# Slopes and crossings in the reconstruction diagram of GaAs(001)

A reconstruction diagram plots the surface energy of competing surface structures against one chemical potential. Each structure gives a straight line, and the lowest line at a given potential names the equilibrium structure. This guide derives the slopes from atom counts, the crossings from energies, and the condition under which a structure appears at all. At each **Predict** prompt, pause and write down your answer before reading on.

## 1. Premises and conventions

1. The surface is in equilibrium with bulk GaAs and with a reservoir that exchanges Ga and As atoms.
2. Each surface structure has a fixed energy and fixed atom numbers. Bulk GaAs has a fixed energy $\mu_{\rm GaAs}$ per formula unit, and the elemental solids have fixed energies $\mu^{\rm el}_{\rm Ga}$ and $\mu^{\rm el}_{\rm As}$ per atom.
3. The surface is uncharged, and boundaries between surface domains carry no energy.

Take a slab with two equivalent (001) faces, each of area $A$. Such a slab can be built because zinc blende has a fourfold rotoinversion axis along [001] through every atom. With the centre of this operation on an atom in the middle plane, it maps the upper face onto the lower one, turned by 90°.

Let $E$, $N_{\rm Ga}$ and $N_{\rm As}$ denote half the slab's energy and half its atom numbers, so that they belong to one face. The surface energy $\gamma$ is the excess grand potential per area:

$$\gamma A = E - N_{\rm Ga}\,\mu_{\rm Ga} - N_{\rm As}\,\mu_{\rm As}. \tag{1}$$

## 2. From two potentials to one

**Predict.** Equation (1) contains two chemical potentials. Which premise removes one of them?

Equilibrium with the bulk crystal does. Moving one Ga and one As atom from the reservoir into the bulk must leave the total grand potential unchanged, so

$$\mu_{\rm Ga} + \mu_{\rm As} = \mu_{\rm GaAs}. \tag{2}$$

Insert $\mu_{\rm Ga} = \mu_{\rm GaAs} - \mu_{\rm As}$ into (1) and collect the terms in $\mu_{\rm As}$:

$$\gamma A = E - N_{\rm Ga}\,\mu_{\rm GaAs} - (N_{\rm As} - N_{\rm Ga})\,\mu_{\rm As}. \tag{3}$$

Thickening the slab by one bulk formula unit per face raises $E$ by $\mu_{\rm GaAs}$ and each atom number by one. The first two terms of (3) then change by opposite amounts, and the difference $N_{\rm As}-N_{\rm Ga}$ stays the same. Hence $\gamma$ does not depend on the thickness, provided the slab's interior is bulk-like.

## 3. The allowed window

Measure the As potential from elemental As:

$$m = \mu_{\rm As} - \mu^{\rm el}_{\rm As}.$$

**Predict.** What would happen if $m$ were positive?

Transferring an As atom from the reservoir to elemental As changes the grand potential by $\mu^{\rm el}_{\rm As}-\mu_{\rm As} = -m$. For $m>0$ this is a gain, and elemental As would grow. Stability against this process requires $m \le 0$.

The same argument for Ga requires $\mu_{\rm Ga} \le \mu^{\rm el}_{\rm Ga}$. By (2) this means

$$\mu_{\rm As} \ge \mu_{\rm GaAs} - \mu^{\rm el}_{\rm Ga}.$$

Define the formation energy $\Delta H_f = \mu_{\rm GaAs} - \mu^{\rm el}_{\rm Ga} - \mu^{\rm el}_{\rm As}$, which is negative for a compound that is stable against its elements. Subtracting $\mu^{\rm el}_{\rm As}$ on both sides gives $m \ge \Delta H_f$. With $W = |\Delta H_f|$ the window is

$$-W \le m \le 0. \tag{4}$$

The left end is the Ga-rich limit and the right end is the As-rich limit.

## 4. Slopes from counting atoms

Let the area $A$ contain $n$ cells of the unreconstructed $1\times1$ surface. Define, per $1\times1$ cell,

$$\omega = \frac{\gamma A}{n}, \qquad x = \frac{N_{\rm As}-N_{\rm Ga}}{n}, \qquad g = \omega(m=0).$$

Here $x$ is the As excess and $g$ is the surface energy in the As-rich limit. Equation (3) becomes

$$\omega(m) = g - x\,m. \tag{5}$$

The slope is $-x$. An As-rich structure becomes cheaper as As becomes more available.

To find $x$, use the plane sequence along [001]. Ga and As planes alternate, and a complete plane holds one atom per $1\times1$ cell.

**Predict.** What is $x$ for an unreconstructed surface that ends in a complete As plane? Is it 1, 1/2 or 0?

A slab with As planes on both faces has one more As plane than Ga planes. Its excess is one atom per $1\times1$ cell, shared by two equivalent faces, so $x = +1/2$. Exchanging the species gives $x=-1/2$ for a complete Ga plane.

A reconstruction adds atoms above such a complete base plane. The four structures considered here all have a primitive cell of 8 $1\times1$ cells. For the centred cell this follows from $4\times4/2 = 8$. If $N^{+}_{\rm As}$ and $N^{+}_{\rm Ga}$ atoms sit above the base plane in this cell, then

$$x = \pm\frac12 + \frac{N^{+}_{\rm As} - N^{+}_{\rm Ga}}{8}, \tag{6}$$

with the plus sign for an As base plane and the minus sign for a Ga base plane.

The labels in this guide stand for the structural models defined by the following occupations.

| Structure | Base plane | Atoms above it, per 8 cells | $x$ | Slope $-x$ |
|---|---|---|---|---|
| c(4×4) | As | 6 As | 5/4 | −5/4 |
| β2(2×4) | As | 6 Ga, then 4 As | 1/4 | −1/4 |
| α(2×4) | Ga | 4 As | 0 | 0 |
| Ga-rich (4×2) | Ga | 6 As, then 4 Ga | −1/4 | +1/4 |

**Predict.** For α(2×4), take the complete As plane below the Ga plane as the base instead. Does $x$ change?

Now 8 Ga and 4 As atoms lie above an As base, and (6) gives $1/2 + (4-8)/8 = 0$ again. The choice of complete base plane does not matter, because adding a complete plane changes the last term by one unit and flips the sign of the $1/2$ to compensate.

## 5. Where two lines cross

Structures $i$ and $j$ with $x_i \ne x_j$ have equal surface energy when $g_i - x_i m = g_j - x_j m$. Solving for $m$,

$$m_{ij} = \frac{g_j - g_i}{x_j - x_i}. \tag{7}$$

**Predict.** Suppose $x_j > x_i$. Which structure is lower to the right of the crossing?

From (5) and (7),

$$\omega_j - \omega_i = -(x_j - x_i)(m - m_{ij}),$$

which is negative for $m > m_{ij}$. The structure richer in As wins on the As-rich side.

Equation (7) also has a geometric reading. Plot each structure as a point $(x_i, g_i)$. Then $m_{ij}$ is the slope of the chord joining two points. A crossing in the reconstruction diagram is a chord slope in the composition diagram.

## 6. Which structures appear

A crossing of two lines matters only if no third line lies below it. Structure $j$ has the lowest surface energy at $m$ if, for every other structure $i$,

$$g_i \ge g_j + m\,(x_i - x_j). \tag{8}$$

**Predict.** The right-hand side, read as a function of $x_i$, is a straight line in the composition diagram. Through which point does it pass, and with what slope?

It passes through $(x_j, g_j)$ with slope $m$. Condition (8) says that all points lie on or above this line. A point that admits such a supporting line lies on the lower convex hull of the set, and a point above the hull admits none. Therefore a structure can appear only if it lies on the lower convex hull of $g$ against $x$.

To get the range of $m$, solve (8) for $m$. Dividing by $x_i - x_j$ reverses the inequality when $x_i < x_j$. Structures poorer in As set lower bounds, and structures richer in As set upper bounds:

$$\max_{x_i<x_j} m_{ij} \;\le\; m \;\le\; \min_{x_k>x_j} m_{jk}. \tag{9}$$

The structure with the smallest $x$ has no lower bound, and the one with the largest $x$ has no upper bound. If two structures share the same $x$, their lines are parallel and the one with the smaller $g$ wins.

Now take three structures with $x_i < x_j < x_k$ and write $a = x_j - x_i$ and $b = x_k - x_j$. The middle one has a finite range between the other two if $m_{ij} < m_{jk}$. Form the difference:

$$m_{jk} - m_{ij} = \frac{g_k - g_j}{b} - \frac{g_j - g_i}{a} = \frac{b\,g_i + a\,g_k - (a+b)\,g_j}{ab}.$$

Let $d_j$ be the depth of point $j$ below the chord from $i$ to $k$:

$$d_j = \frac{b\,g_i + a\,g_k}{a+b} - g_j .$$

Then

$$m_{jk} - m_{ij} = \frac{a+b}{ab}\,d_j. \tag{10}$$

The range is finite if $d_j > 0$, which is the hull condition again, and its width is proportional to the depth.

**Predict.** If $d_j < 0$, structure $j$ drops out and $i$ meets $k$ directly. Where does that crossing lie relative to $m_{ij}$ and $m_{jk}$?

Since $g_k - g_i = a\,m_{ij} + b\,m_{jk}$, equation (7) gives

$$m_{ik} = \frac{a\,m_{ij} + b\,m_{jk}}{a+b}. \tag{11}$$

It is a weighted mean, so it lies between them.

Two further points complete the argument.

- **Choice of zero.** Writing $m = m' + m_0$ turns (5) into $\omega = (g - x m_0) - x m'$. All chord slopes shift by $-m_0$, while $d_j$ is unchanged. Hull membership does not depend on the reference for the As potential.
- **Window.** Being on the hull is necessary but does not suffice. The range (9) must also overlap the window (4).

## 7. The four structures of GaAs(001)

Label the structures G for Ga-rich (4×2), α, β for β2(2×4), and c for c(4×4). Their excesses are $-1/4$, $0$, $1/4$ and $5/4$, so the neighbouring differences are $1/4$, $1/4$ and $1$. Equation (7) gives

$$m_{G\alpha} = 4(g_\alpha - g_G), \qquad m_{\alpha\beta} = 4(g_\beta - g_\alpha), \qquad m_{\beta c} = g_c - g_\beta. \tag{12}$$

**Predict.** Which inequality makes all four structures appear with finite ranges inside the window?

$$-W < m_{G\alpha} < m_{\alpha\beta} < m_{\beta c} < 0. \tag{13}$$

Increasing chord slopes between neighbours form a convex chain, so all four points are vertices of the hull. By (11), a crossing between non-neighbours is then a mean of neighbouring ones and sets no tighter bound in (9). The outer two inequalities keep the ranges of G and c inside the window.

By (10), the two middle structures have the widths

$$m_{\alpha\beta} - m_{G\alpha} = 8\,d_\alpha, \qquad m_{\beta c} - m_{\alpha\beta} = 5\,d_\beta, \tag{14}$$

with

$$d_\alpha = \frac{g_G + g_\beta}{2} - g_\alpha, \qquad d_\beta = \frac{4g_\alpha + g_c}{5} - g_\beta .$$

The factors 8 and 5 come from $(1/4+1/4)/(1/16)$ and $(1/4+1)/(1/4)$.

## 8. Numerical illustration

Take a model GaAs(001) surface with an assumed window width $W$ = 0.7 eV. The surface energies per $1\times1$ cell in the As-rich limit are also assumed:

| Structure | $g$ (eV, assumed) |
|---|---|
| Ga-rich (4×2) | 1.28 |
| α(2×4) | 1.13 |
| β2(2×4) | 1.02 |
| c(4×4) | 0.90 |

The positions and widths below are therefore results of this model.

**Predict.** At $m=0$, c(4×4) has the smallest $g$. Does it also win at the Ga-rich limit? Use (5) before reading on.

At $m=-W$ its energy has risen to 1.775 eV, while that of the Ga-rich (4×2) structure has fallen to 1.105 eV. The order of these two is reversed.

The crossings from (12) are

- (4×2) to α(2×4): $m_{G\alpha}$ = -0.60 eV,
- α(2×4) to β2(2×4): $m_{\alpha\beta}$ = -0.44 eV,
- β2(2×4) to c(4×4): $m_{\beta c}$ = -0.12 eV.

They satisfy (13), so all four structures appear:

| Structure | From $m$ (eV) | To $m$ (eV) | Width (eV) |
|---|---|---|---|
| Ga-rich (4×2) | -0.70 | -0.60 | 0.10 |
| α(2×4) | -0.60 | -0.44 | 0.16 |
| β2(2×4) | -0.44 | -0.12 | 0.32 |
| c(4×4) | -0.12 | 0 | 0.12 |

The β2(2×4) structure has the widest range in this model.

The lowest line changes at each of the three marked crossings, and its slope steps down from +1/4 through 0 and −1/4 to −5/4 as $m$ increases. Plotted is the surface energy $\omega(m)$ of the four structures from (5) across the window of width $W$ = 0.7 eV, with the $g$ values held at those assumed above.

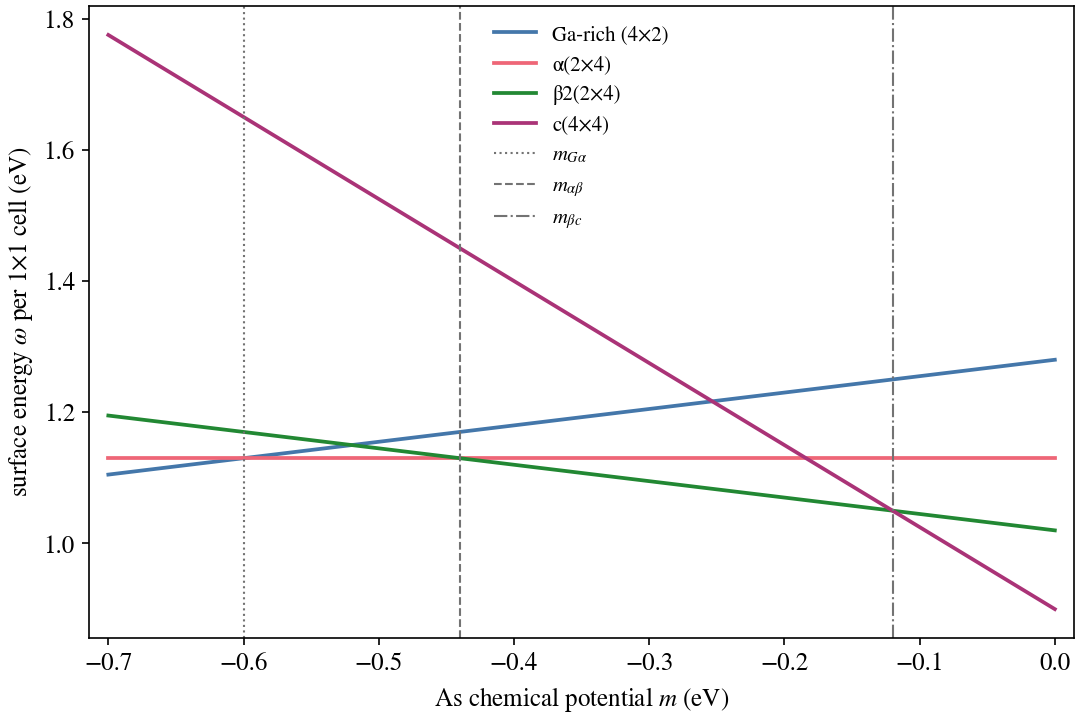

**Predict.** By how much must the energy of α(2×4) rise, with the others fixed, before it vanishes from the diagram?

By its depth below the chord, $d_\alpha$ = 20 meV per $1\times1$ cell. The factor 8 in (14) turns this small depth into a range of 160 meV. Once α(2×4) has risen by more than $d_\alpha$, the Ga-rich (4×2) and β2(2×4) structures meet directly. Equation (11) with equal weights puts that crossing at the midpoint of the former α range, $m_{G\beta} = 2(g_\beta - g_G)$ = -0.52 eV.